A film of tellurium 10 nm thick sits between a contact at 310 K and one at 290 K. Heat crosses it as phonons, the quanta of lattice vibration. The lines below come from a kinetic model with rough material values for tellurium. In it, phonons move only forward (to the right) or backward, and now and then an event sends one off afresh, with equal chance of either direction. Each stream is given its own temperature, and the local temperature is the mean of the two. The distance a phonon typically covers between events is not plotted, but it can be measured on the figure with a ruler.

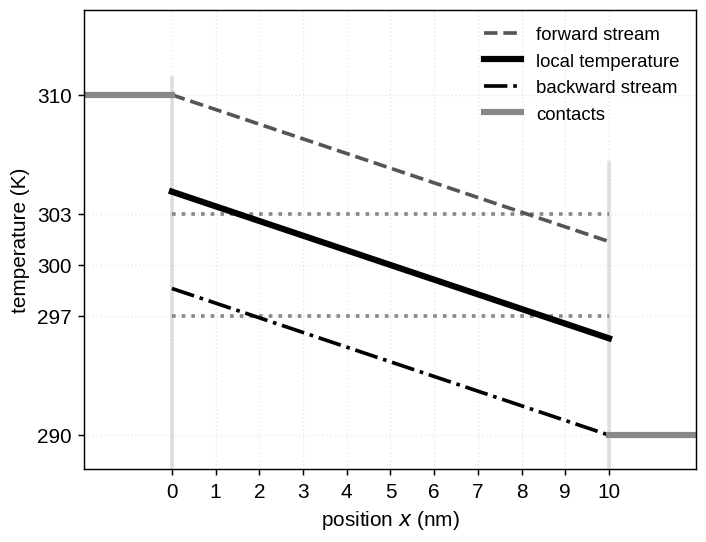

1. **The three sloping lines are parallel.** The vertical gap between the forward and backward streams is the net heat flow, up to a constant factor: what goes right minus what comes back. In steady state no layer of the film may gain or lose energy, so this gap must be the same at every $x$.

2. **Each stream touches one contact and misses the other.** The dashed line starts exactly at 310 K on the left, and the dash-dotted line starts its journey at 290 K on the right. These contacts absorb every phonon that arrives and emit at their own temperature. The solid line meets neither contact. At the hot face, half of the directions are filled by phonons coming out of the cooler film, and they pull the mean down by nearly 6 K. The step needs no flaw at the interface.

3. **The dashed line ends lower than the solid line begins.** Compare the dashed line at the right face with the solid line at the left face. Because their ranges overlap, some temperatures occur on both lines, at different places. One can therefore compare the lines horizontally as well as vertically, and a horizontal distance is a length in nanometres.

4. **Along the dotted line at 303 K, the solid line comes first and the dashed line follows several nanometres later.** Read the two crossings on the $x$ axis and subtract. The result is the mean distance between events, $l$.

   The reason is a short balance. Over each nanometre, a fraction $1/l$ of the forward phonons is replaced by phonons at the local temperature. The forward stream therefore cools at the rate

   $$
   \text{slope}=\frac{\text{height of dashed above solid}}{l}.
   $$

   For two parallel straight lines, height divided by slope is the horizontal distance between them, so that distance is $l$. Put differently, the forward stream moves into ever colder film and keeps adjusting to it, but only through events. The rarer they are, the further it lags behind. The dotted segment between the two crossings shows this lag, in nanometres.

5. **The dotted line at 297 K gives the same length in mirror image.** Here the dash-dotted line is crossed first and the solid line second. The backward stream moves left, into ever warmer film, and lags in the same way: it warms to 297 K only a distance $l$ further left than the place where the local temperature has that value. The two streams share one $l$, and any difference between your two results measures how well you read the axis.

6. **The horizontal distance does not depend on how good the contacts are.** Suppose that each contact reflected some of the arriving phonons in place of absorbing them. Less heat would flow, the gap between the streams would shrink, and the steps at the faces would grow. But the balance in observation 4 involves only events inside the film. Slope and gap would shrink by the same factor, leaving their ratio, and with it the horizontal distance, unchanged. The steps mix properties of film and contact; the shift between the lines belongs to the film alone.

   The solid line by itself would not do. In this model it is straight for every ratio of thickness to $l$, and a larger step could mean either a longer $l$ or a more reflecting contact. The second stream is what separates the two.

7. **Multiply your length by 3/2 and compare it with the width of the film.** Real phonons travel at all angles, and a slanted path makes less headway along $x$ than its full length. Averaged over the phonons that carry energy through a plane, the headway is two thirds of the path. The factor 3/2 turns $l$ into the mean free path along the actual direction of flight, to be used here as a good approximation.

   The answer comes out close to the distance between the two vertical grey lines. A phonon's free path is about as long as the film is thick, although the temperature falls as evenly as in a thick block where phonons are redirected many times on the way across.

   The model gives all phonons the same free path, and the ruler relies on this: it makes the lines straight and parallel. In real tellurium the paths are spread over a range, so this value illustrates the method and is no prediction for a measured film.